# The strain of a missing term

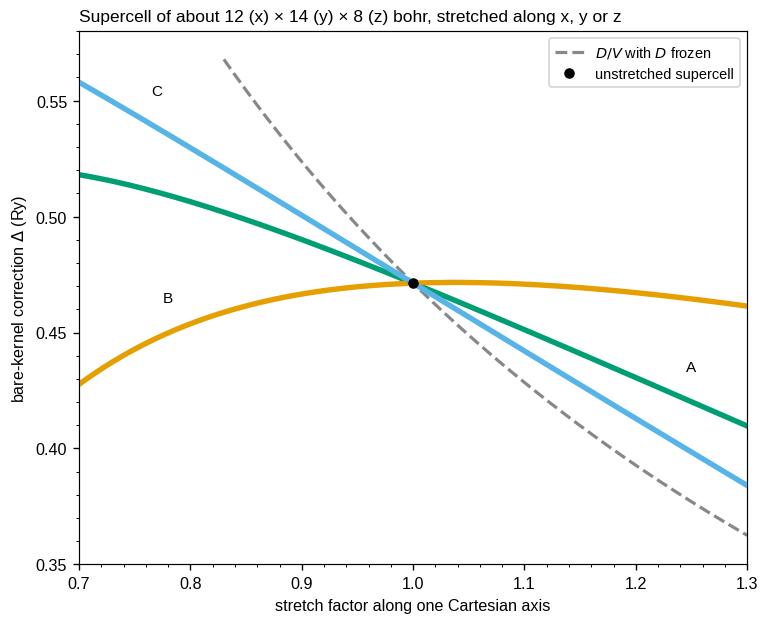

In a Fock-exchange sum with the bare Coulomb kernel, the infinite term at zero momentum transfer is replaced by a finite correction. This contributes $-n\Delta$ to the energy per cell, where $n$ is the number of doubly occupied bands. Writing $\Delta=D/V$, with $V$ the supercell volume, makes $D$ look like a constant of the method. The stress depends on whether it is one.

The solid curves are lattice sums for the slightly oblique supercell of a model crystal, stretched along one Cartesian axis at a time. Their slopes at the black point are the diagonal strain derivatives $\partial\Delta/\partial\varepsilon_{aa}$.

## Three tangents and one height

The bare kernel brings no length of its own, so scaling the whole supercell by $\lambda$ scales $\Delta$ as $1/\lambda$. Differentiating at $\lambda=1$ gives

$$\sum_a\frac{\partial\Delta}{\partial\varepsilon_{aa}}=-\Delta .$$

The three slopes must therefore add up to minus the height of the point where the curves meet. Tangents to A and C there have slopes of about $-0.20$ and $-0.29$ Ry. Read the height of the point, and the rule fixes the third slope: it must be small and positive. Curve B agrees, since its crest lies just to the right of the point.

## Volume and shape

Each derivative can be split into an isotropic share, $-\Delta/3$, and a remainder that describes the change of shape at constant volume. The remainders sum to zero. They are about $-0.04$ Ry for A and $-0.13$ Ry for C, so B must carry about $+0.17$ Ry.

These signs identify the axes. Among rectangular cells of equal volume, $\Delta$ is largest for the cube, and this supercell is close enough to rectangular for the same tendency to guide us. Lengthening the shortest side evens out the cell and raises the shape part; lengthening the longest does the reverse. B is thus the stretch along $z$, C along $y$, and A along $x$. Near the crest of B, the gain from a more compact shape cancels the loss from a larger volume.

The dashed curve shows what happens when $D$ is frozen. Only $1/V$ then responds, and every axis receives the same slope, $-\Delta$. The trace becomes $-3\Delta$, three times its proper value, and the shape part vanishes altogether. A cubic supercell would not rescue the approximation: its three true slopes would be equal, but each would be only a third as steep as the dashed tangent. For the bare kernel, $D$ has to be strained with the lattice, even though the term it replaces sits at a single point, $\mathbf Q=0$, which no strain can move.